\section*{Rigid and stiff bonds: the metric determinant}

\textbf{Problem.} Bond lengths can be fixed by holonomic constraints (the \emph{rigid} model) or by harmonic springs whose force constants tend to infinity (the \emph{stiff} model). Derive the canonical distribution of the remaining coordinates in each model, their ratio, and the potential that converts one into the other. Specialise to a trimer, give the Metropolis rule for each model, and evaluate the difference for a three-site model of dimethyl ether.

\subsection*{Premises and notation}

\begin{enumerate}
\item There are $N$ distinguishable point masses $m_i$ at positions $\mathbf r_i$, collected in a vector $x$ with $n=3N$ components. The diagonal matrix $M$ holds each mass three times. Classical canonical statistics apply, with $\beta=1/k_BT$.
\item There are $s$ continuous functions $\sigma_a(x)$; for a bond of length $b_a$ between sites $i$ and $j$, $\sigma_a=|\mathbf r_i-\mathbf r_j|-b_a$. They vanish together on a surface $\Sigma$ of dimension $f=n-s$, near which they are smooth and have linearly independent gradients.
\item The sites lie in a periodic box, so that $\Sigma$ is compact. The potential $U(x)$ is bounded, continuous near $\Sigma$, and the same in both models.
\item The flexible model has the potential $U+\frac12\sum_a k_a\sigma_a^2$, with positive force constants that do not depend on $x$ and do not enter $U$. The stiff model is its limit $k_a\to\infty$ at fixed ratios of the $k_a$ and fixed temperature, taken in the classical distribution.
\item The rigid model has the Lagrangian obtained by imposing $\sigma_a=0$ and $\dot\sigma_a=0$, and is canonically distributed on its own phase space of dimension $2f$.
\end{enumerate}

The subscripts S and R mark the stiff and rigid models. Define the $s\times s$ matrix
\begin{equation}\label{H}
H_{ab}=\sum_{i=1}^N\frac1{m_i}\,\nabla_i\sigma_a\cdot\nabla_i\sigma_b .
\end{equation}
For a nonzero vector $v$, the form $v^THv=\sum_i|\sum_av_a\nabla_i\sigma_a|^2/m_i$ is positive, because the gradients are independent. Hence $\det H>0$ on $\Sigma$.

\subsection*{Step 1. Kinetic energy in adapted coordinates}

By premise 2 and the inverse function theorem, the $\sigma_a$ can be completed near $\Sigma$ by $f$ coordinates $q$ to a coordinate system $u=(q,\sigma)$. If several patches are needed, the integrals below are sums over them. With the Jacobian matrix $J=\partial x/\partial u$, the velocity is $\dot x=J\dot u$, and
\begin{equation}\label{G}
E_{\rm kin}=\tfrac12\dot u^TG\dot u,\qquad
G=J^TMJ=\begin{pmatrix}A&B\\B^T&C\end{pmatrix}.
\end{equation}
The $f\times f$ block $A$ belongs to $q$ and the $s\times s$ block $C$ to $\sigma$. The mass-weighted metric $G$ is positive definite, and so is its block $A$. The product rule for determinants gives
\begin{equation}\label{detG}
\det G=\det M\,(\det J)^2 .
\end{equation}
The conjugate momenta are $p=G\dot u$, so that $E_{\rm kin}=\frac12p^TG^{-1}p$.

Both models require a Gaussian momentum integral. Let $\Gamma$ be a positive definite symmetric $d\times d$ matrix with eigenvalues $\gamma_j$. Rotation to its principal axes has unit Jacobian and separates the integral into $d$ factors:
\begin{equation}\label{gauss}
\int d^dp\,e^{-\beta p^T\Gamma^{-1}p/2}
=\prod_{j=1}^d\sqrt{\frac{2\pi\gamma_j}\beta}
=\Big(\frac{2\pi}\beta\Big)^{d/2}\sqrt{\det\Gamma}.
\end{equation}
Each pair of a coordinate and its momentum carries a factor $1/h$ in the partition function, and we abbreviate $\eta=(2\pi/\beta h^2)^{1/2}$.

\subsection*{Step 2. The stiff model}

Choose $\delta$ so small that the adapted coordinates are valid in the tube where all $|\sigma_a|<\delta$. Outside the tube the spring energy is at least $k_{\min}\delta^2/2$. Since $U$ is bounded and the box is finite, that region contributes at most a constant times $e^{-\beta k_{\min}\delta^2/2}$ to the partition function.

Inside the tube, the change from Cartesian variables to $(u,p)$ is a canonical transformation and preserves phase-space volume. Integrating over all $n$ momenta by \eqref{gauss}, with $\Gamma=G$, gives
\begin{equation}
Z_{\rm tube}=\eta^n\int dq\,d\sigma\,\sqrt{\det G}\;
e^{-\beta U}\,e^{-\beta\sum_ak_a\sigma_a^2/2}.
\end{equation}
Substitute $\sigma_a=y_a/\sqrt{\beta k_a}$. The spring factor becomes $e^{-\sum_ay_a^2/2}$, and the limits of each $y_a$ move to infinity as $k_a$ grows. The factor $\sqrt{\det G}\,e^{-\beta U}$ is bounded and continuous, and at fixed $y$ it tends to its value on $\Sigma$. By dominated convergence the limit may be taken under the integral, and each $y_a$ then contributes $\sqrt{2\pi}$:
\begin{equation}\label{ZS}
Z_S\simeq\eta^n\prod_{a=1}^s\sqrt{\frac{2\pi}{\beta k_a}}
\int dq\,\sqrt{\det G}\;e^{-\beta U}.
\end{equation}
Here $\simeq$ means that the ratio of the two sides tends to one, and from now on all functions of $q$ are evaluated at $\sigma=0$. Expression \eqref{ZS} decreases as a power of the force constants, whereas the bound on the outer region decreases exponentially. The outer region therefore drops out of the limit.

The same argument holds with any bounded continuous observable inserted in the integral. The limiting probability density of $q$ is thus
\begin{equation}\label{PS}
P_S(q)\propto\sqrt{\det G}\;e^{-\beta U}\propto|\det J|\,e^{-\beta U},
\end{equation}
where \eqref{detG} was used. The masses enter through the constant $\det M$, which cancels on normalisation, so $P_S$ is independent of them.

\subsection*{Step 3. The rigid model}

Setting $\sigma=0$ and $\dot\sigma=0$ in \eqref{G} leaves the Lagrangian $\frac12\dot q^TA\dot q-U$. Its momenta are $p_q=A\dot q$, and its Hamiltonian is $\frac12p_q^TA^{-1}p_q+U$. There are now $f$ momenta, and \eqref{gauss} with $\Gamma=A$ gives
\begin{equation}\label{PR}
Z_R=\eta^f\int dq\,\sqrt{\det A}\;e^{-\beta U},\qquad
P_R(q)\propto\sqrt{\det A}\;e^{-\beta U}.
\end{equation}
The densities \eqref{PS} and \eqref{PR} live on the same surface but contain different determinants. In the flexible model the momenta conjugate to $\sigma$ are integrated over at every finite stiffness. That integral contains no force constant, so the limit leaves it unchanged. In the rigid model these momenta are absent.

\subsection*{Step 4. The ratio of the determinants}

Inverting \eqref{G} gives $G^{-1}=J^{-1}M^{-1}(J^{-1})^T$. The rows of $J^{-1}=\partial u/\partial x$ are the Cartesian gradients of the adapted coordinates, so
\begin{equation}
(G^{-1})_{kl}=\sum_i\frac1{m_i}\nabla_iu_k\cdot\nabla_iu_l .
\end{equation}
When both indices belong to $\sigma$, this is definition \eqref{H}. The inverse metric therefore has the block form
\begin{equation}
G^{-1}=\begin{pmatrix}X&Y\\Y^T&H\end{pmatrix}.
\end{equation}
The second block column of $GG^{-1}=1$ states that $AY+BH=0$ and $B^TY+CH=1_s$, where $1_s$ is the unit matrix of order $s$. These two relations imply
\begin{equation}
\begin{pmatrix}A&B\\B^T&C\end{pmatrix}
\begin{pmatrix}1_f&Y\\0&H\end{pmatrix}
=\begin{pmatrix}A&0\\B^T&1_s\end{pmatrix}.
\end{equation}
The determinant of a block-triangular matrix is the product of the determinants of its diagonal blocks. Taking determinants on both sides yields
\begin{equation}\label{id}
\det G\,\det H=\det A .
\end{equation}
Insert \eqref{id} in \eqref{PR}, compare with \eqref{PS}, and fix the constant by normalisation. Under premises 1 to 5 the result is
\begin{equation}\label{main}
\boxed{P_R(q)=\frac{\sqrt{\det H(q)}}{\langle\sqrt{\det H}\rangle_S}\;P_S(q)}
\end{equation}
By \eqref{H}, the ratio $P_R/P_S$ is fixed, up to its normalising constant, by the masses and the Cartesian gradients of the constraints, and does not depend on the choice of $q$. The two distributions coincide if $\det H$ is constant on $\Sigma$, and differ otherwise. For a single bond $H=1/m_1+1/m_2$ is constant, so a rigid and a stiff dimer have the same distribution.

\subsection*{Step 5. Reweighting and the compensating potential}

Solving \eqref{main} for $P_S$ and normalising again expresses the stiff average of an observable $O(q)$ through rigid averages:
\begin{equation}\label{rew}
\langle O\rangle_S=\frac{\langle O\,(\det H)^{-1/2}\rangle_R}{\langle(\det H)^{-1/2}\rangle_R}.
\end{equation}
The weight can instead be placed in the energy. With any positive constant $D_0$ of the same dimension as $\det H$, define the Fixman potential
\begin{equation}\label{UF}
U_F(q)=\frac{k_BT}2\ln\frac{\det H(q)}{D_0}.
\end{equation}
Its Boltzmann factor is proportional to $(\det H)^{-1/2}$. By \eqref{id}, a rigid model with potential $U+U_F$ has the density $\sqrt{\det G}\,e^{-\beta U}$ up to a constant, which is $P_S$. Conversely, a stiff model with potential $U-U_F$ has the density $P_R$.

To relate $U_F$ to the bond vibrations, hold $q$ fixed and set its momenta to zero. The kinetic and spring energies are then $\frac12p_\sigma^THp_\sigma+\frac12\sigma^TK\sigma$, with $K=\mathrm{diag}(k_a)$ and $H$ taken on $\Sigma$. Hamilton's equations give $\ddot\sigma=-HK\sigma$. The squared frequencies $\omega_a^2$ are the eigenvalues of $HK$, and their product is its determinant:
\begin{equation}\label{om}
\prod_a\omega_a^2=\det H\,\prod_ak_a .
\end{equation}
Divide \eqref{ZS} by $Z_R$, and use \eqref{id}, \eqref{om} and $\eta\sqrt{2\pi/\beta}=1/\beta\hbar$:
\begin{equation}
\frac{Z_S}{Z_R}\simeq\Big\langle\prod_a\frac1{\beta\hbar\omega_a(q)}\Big\rangle_R .
\end{equation}
Each factor is the partition function of a classical oscillator. Their free energy, $k_BT\sum_a\ln(\beta\hbar\omega_a)$, equals $U_F$ plus a constant by \eqref{om}. Raising the force constants changes that constant and leaves the dependence on $q$ intact, which is why the difference between the models survives the stiff limit.

\subsection*{Step 6. The trimer}

Let site 2 be bonded to sites 1 and 3, in a box whose edges exceed twice the bond lengths. Write the bond vectors as $\mathbf d_1=\mathbf r_1-\mathbf r_2=\rho_1\mathbf e_1$ and $\mathbf d_2=\mathbf r_3-\mathbf r_2=\rho_2\mathbf e_2$, with unit vectors $\mathbf e_a$. The constraints are $\sigma_a=\rho_a-b_a$. The bond angle is defined by $\cos\theta=\mathbf e_1\cdot\mathbf e_2$, so that $\theta=\pi$ is the extended linear shape. Let $U$ be a function of $\theta$ alone.

The gradient of the length of a vector is the unit vector along it. The nonzero gradients are therefore
\begin{equation}
\nabla_1\sigma_1=\mathbf e_1,\quad\nabla_2\sigma_1=-\mathbf e_1,\quad
\nabla_2\sigma_2=-\mathbf e_2,\quad\nabla_3\sigma_2=\mathbf e_2 .
\end{equation}
In \eqref{H}, each diagonal element collects the two sites of its bond, and the off-diagonal element comes from the shared site:
\begin{equation}
H=\begin{pmatrix}1/m_1+1/m_2&\cos\theta/m_2\\\cos\theta/m_2&1/m_2+1/m_3\end{pmatrix}.
\end{equation}
Its determinant is
\begin{equation}\label{detH}
\det H=\Big(\frac1{m_1}+\frac1{m_2}\Big)\Big(\frac1{m_2}+\frac1{m_3}\Big)-\frac{\cos^2\theta}{m_2^2}
=D_0(1-\lambda^2\cos^2\theta),
\end{equation}
where we choose $D_0$ as the value at $\theta=\pi/2$ and take $\lambda$ positive:
\begin{equation}\label{lam}
D_0=\frac{(m_1+m_2)(m_2+m_3)}{m_1m_2^2m_3},\qquad
\lambda^2=\frac{m_1m_3}{(m_1+m_2)(m_2+m_3)}<1 .
\end{equation}

The change from $(\mathbf r_1,\mathbf r_2,\mathbf r_3)$ to $(\mathbf r_2,\mathbf d_1,\mathbf d_2)$ preserves volume. In spherical coordinates for the two bonds,
\begin{equation}\label{vol}
d^9x=d^3r_2\;\rho_1^2\,d\rho_1\,d\Omega_1\;\rho_2^2\,d\rho_2\,d\Omega_2,\qquad
d\Omega_2=\sin\theta\,d\theta\,d\psi ,
\end{equation}
where $\psi$ is the azimuth of $\mathbf e_2$ about $\mathbf e_1$. On $\Sigma$ we have $\rho_a=b_a$, and the integrals over $\mathbf r_2$, $\Omega_1$ and $\psi$ give constants. Equations \eqref{PS} and \eqref{main} then give the densities of the angle on $0\le\theta\le\pi$:
\begin{equation}\label{ang}
P_S(\theta)\propto\sin\theta\,e^{-\beta U},\qquad
P_R(\theta)\propto\sin\theta\,\sqrt{1-\lambda^2\cos^2\theta}\;e^{-\beta U}.
\end{equation}
The bond lengths have cancelled. For equal masses $\lambda=1/2$, and with $U=0$
\begin{equation}\label{eqm}
P_S(\theta)\propto\sin\theta,\qquad
P_R(\theta)\propto\sin\theta\,\sqrt{1-\tfrac14\cos^2\theta}.
\end{equation}
The extra factor is largest at a right angle and smallest for the two linear shapes. If $m_2\to\infty$ at fixed end masses, then $\lambda\to0$ and the two distributions merge.

\subsection*{Step 7. Direct check of the rigid trimer}

The rigid density can be found without $H$. Let $m=m_1+m_2+m_3$, and let $\mathbf R=\mathbf r_2+(m_1\mathbf d_1+m_3\mathbf d_2)/m$ be the centre of mass. Completing the square in $\dot{\mathbf r}_2$ gives
\begin{equation}
2E_{\rm kin}=m\dot{\mathbf R}^2+\mu_{11}\dot{\mathbf d}_1^2
+2\mu_{12}\dot{\mathbf d}_1\cdot\dot{\mathbf d}_2+\mu_{22}\dot{\mathbf d}_2^2 ,
\end{equation}
with $\mu_{11}=m_1(m_2+m_3)/m$, $\mu_{22}=m_3(m_1+m_2)/m$ and $\mu_{12}=-m_1m_3/m$.

For $0<\theta<\pi$, let $\mathbf n$ be the unit normal of the molecular plane and $\mathbf t_a=\mathbf n\times\mathbf e_a$, so that $\mathbf t_1\cdot\mathbf t_2=\cos\theta$. A rigid bond moves perpendicular to itself: $\dot{\mathbf d}_a=b_a(v_a\mathbf t_a+w_a\mathbf n)$. Here $v_a$ and $w_a$ are orthonormal velocity components on the unit sphere, whose area element is $d\Omega_a$.

The kinetic energy separates into blocks for $\dot{\mathbf R}$, for $(w_1,w_2)$ and for $(v_1,v_2)$. Both $2\times2$ blocks have the diagonal elements $b_1^2\mu_{11}$ and $b_2^2\mu_{22}$. The off-diagonal element is $b_1b_2\mu_{12}$ in the first and $b_1b_2\mu_{12}\cos\theta$ in the second. Relative to the measure $d^3R\,d\Omega_1d\Omega_2$, which equals $d^3r_2\,d\Omega_1d\Omega_2$,
\begin{equation}
\det A=m^3b_1^4b_2^4\,(\mu_{11}\mu_{22}-\mu_{12}^2)(\mu_{11}\mu_{22}-\mu_{12}^2\cos^2\theta).
\end{equation}
Now $\mu_{11}\mu_{22}-\mu_{12}^2=m_1m_2m_3/m$ and $\mu_{12}^2=\lambda^2\mu_{11}\mu_{22}$. With \eqref{detH} and \eqref{lam} this gives
\begin{equation}
\det A=(m_1m_2m_3)^3\,b_1^4b_2^4\,\det H .
\end{equation}
By \eqref{detG} and \eqref{vol}, the factor in front of $\det H$ is $\det G$ in the same measure. This confirms \eqref{id}.

\subsection*{Step 8. Metropolis sampling}

Consider a trial move that picks one end site at random and rotates it about site 2. Let the axis be uniformly distributed and the rotation angle be drawn from an interval symmetric about zero. A rotation preserves solid angle and is proposed as often as its inverse, so the proposal is symmetric with respect to $d\Omega_1d\Omega_2$.

Let $W$ be the desired density relative to this measure, and let a prime mark the trial state. Acceptance with probability $\min(1,W'/W)$ makes the probability flow proportional to $\min(W,W')$. This is symmetric in the two states, so detailed balance holds and $W$ is stationary. By \eqref{vol} and \eqref{ang}, $W_S\propto e^{-\beta U}$ and $W_R\propto\sqrt{\det H}\,e^{-\beta U}$. The acceptance probabilities are
\begin{equation}
a_S=\min\big(1,e^{-\beta(U'-U)}\big),\qquad
a_R=\min\Bigg(1,\sqrt{\frac{1-\lambda^2\cos^2\theta'}{1-\lambda^2\cos^2\theta}}\;e^{-\beta(U'-U)}\Bigg).
\end{equation}
With these moves, the plain Boltzmann rule has the \emph{stiff} distribution as its stationary state, although no bond length ever changes. Sampling the rigid model requires the determinant factor.

\subsection*{Step 9. Averages of the bond angle}

\emph{Free bending.} For $U=0$, put $c=\cos\theta$. In the stiff model $c$ is uniform on $[-1,1]$, so $\langle c^2\rangle_S=1/3$. In the rigid model its density is $\sqrt{1-\lambda^2c^2}/I_0$. The substitution $\lambda c=\sin\phi$ turns the normalising integral and the second moment into integrals of $\cos^2\phi/\lambda$ and $\sin^2\phi\cos^2\phi/\lambda^3$ between $\pm\arcsin\lambda$:
\begin{equation}\label{I0}
I_0=\int_{-1}^1\sqrt{1-\lambda^2c^2}\,dc=\sqrt{1-\lambda^2}+\frac{\arcsin\lambda}\lambda ,
\end{equation}
\begin{equation}\label{I2}
I_2=\int_{-1}^1c^2\sqrt{1-\lambda^2c^2}\,dc
=\frac{\arcsin\lambda-\lambda(1-2\lambda^2)\sqrt{1-\lambda^2}}{4\lambda^3}.
\end{equation}
Thus $\langle c^2\rangle_R=I_2/I_0$ and $P_R/P_S=2\sqrt{1-\lambda^2c^2}/I_0$. For the equal masses of \eqref{eqm}, $I_0=\sqrt3/2+\pi/3$.

\emph{Harmonic bending.} Let $U=\frac12k_\theta(\theta-\theta_0)^2$ with $0<\theta_0<\pi$ and angles in radians. Put $\epsilon=k_BT/k_\theta$ and $g(\theta)=\beta U_F=\frac12\ln(1-\lambda^2\cos^2\theta)$. By \eqref{main}, the difference of the mean angles is a covariance in the stiff model:
\begin{equation}
\Delta\theta=\langle\theta\rangle_R-\langle\theta\rangle_S
=\frac{\langle(\theta-\langle\theta\rangle_S)\,e^g\rangle_S}{\langle e^g\rangle_S}.
\end{equation}
As $\epsilon\to0$, the variable $(\theta-\theta_0)/\sqrt\epsilon$ becomes a Gaussian of unit variance, by the argument of Step 2. Expand $e^g$ about $\theta_0$. The constant term contributes nothing to the covariance, and the linear term contributes $e^{g}\,dg/d\theta$ at $\theta_0$ times the variance, which is $\epsilon$ to leading order. The remainder is bounded by a constant times $\epsilon^{3/2}$. The denominator tends to $e^{g(\theta_0)}$, and hence
\begin{equation}\label{shift}
\Delta\theta=\frac{k_BT}{k_\theta}\,
\frac{\lambda^2\sin\theta_0\cos\theta_0}{1-\lambda^2\cos^2\theta_0}+o(\epsilon).
\end{equation}
The leading term has the sign of $\cos\theta_0$: the constraints move the mean angle towards a right angle.

\subsection*{Step 10. Numerical illustration: dimethyl ether}

Represent CH$_3$--O--CH$_3$ by three sites, with the given masses $m_1=m_3=15.035$ amu for the methyl groups and $m_2=15.999$ amu for oxygen, at $T=300$ K. For the bending potential take the assumed parameters $\theta_0=110^\circ$ and $k_\theta=500$ kJ mol$^{-1}$ rad$^{-2}$. All results below belong to this model, and energies are quoted per mole.

Equation \eqref{lam} gives $\lambda=m_1/(m_1+m_2)=0.4845$, so that
\begin{equation}
\frac{P_R(\theta)}{P_S(\theta)}\propto\sqrt{1-0.2347\,\cos^2\theta}.
\end{equation}
By \eqref{UF}, the full range of the compensating potential is
\begin{equation}
U_F(\pi/2)-U_F(\pi)=-\frac{k_BT}2\ln(1-\lambda^2)=0.334\ \text{kJ/mol}.
\end{equation}

With the bending term switched off, \eqref{I0} and \eqref{I2} give $I_0=1.919$ and $I_2=0.6176$. The ratio $P_R/P_S$ is then $1.042$ at a right angle and tends to $0.912$ at the linear shapes. The mean of $\cos^2\theta$ is $0.322$ in the rigid model, against $1/3$ in the stiff model.

The rigid and stiff densities of the angle are compared in the figure through their ratio $P_R/P_S=2\sqrt{1-\lambda^2\cos^2\theta}/I_0$ at $U=0$, for $m_2=15.999$ amu and for a quarter and four times that mass, with the end masses fixed at $15.035$ amu. In each case the rigid model favours angles near a right angle and gives less weight to the two linear shapes. The difference grows for a lighter central site, while for a heavier one the ratio flattens towards one.

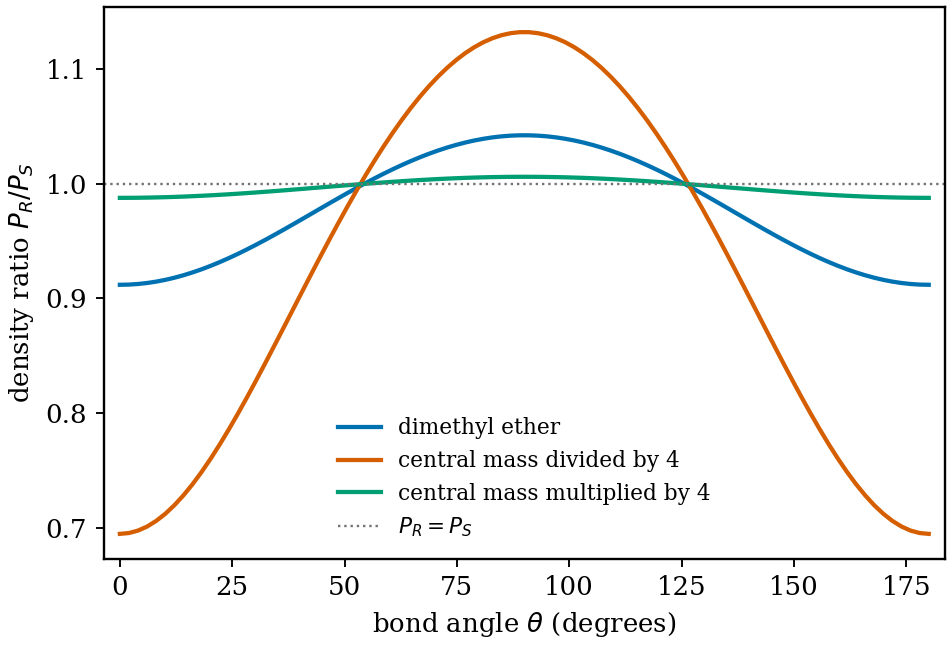

With the bending term present, $\epsilon=0.00499$. Numerical integration of the densities \eqref{ang} gives
\begin{equation}
\langle\theta\rangle_S=109.896^\circ,\qquad
\langle\theta\rangle_R=109.874^\circ,\qquad
\Delta\theta=-0.0218^\circ .
\end{equation}
The leading term of \eqref{shift} is $-0.0222^\circ$, within 3 per cent of the integrated value. The standard deviation of the angle in the stiff model is $4.04^\circ$, so the shift is less than one hundredth of the thermal width. Reweighting the rigid distribution by \eqref{rew}, or equivalently adding $U_F$ to its potential, removes the shift and returns the stiff mean angle, $109.896^\circ$.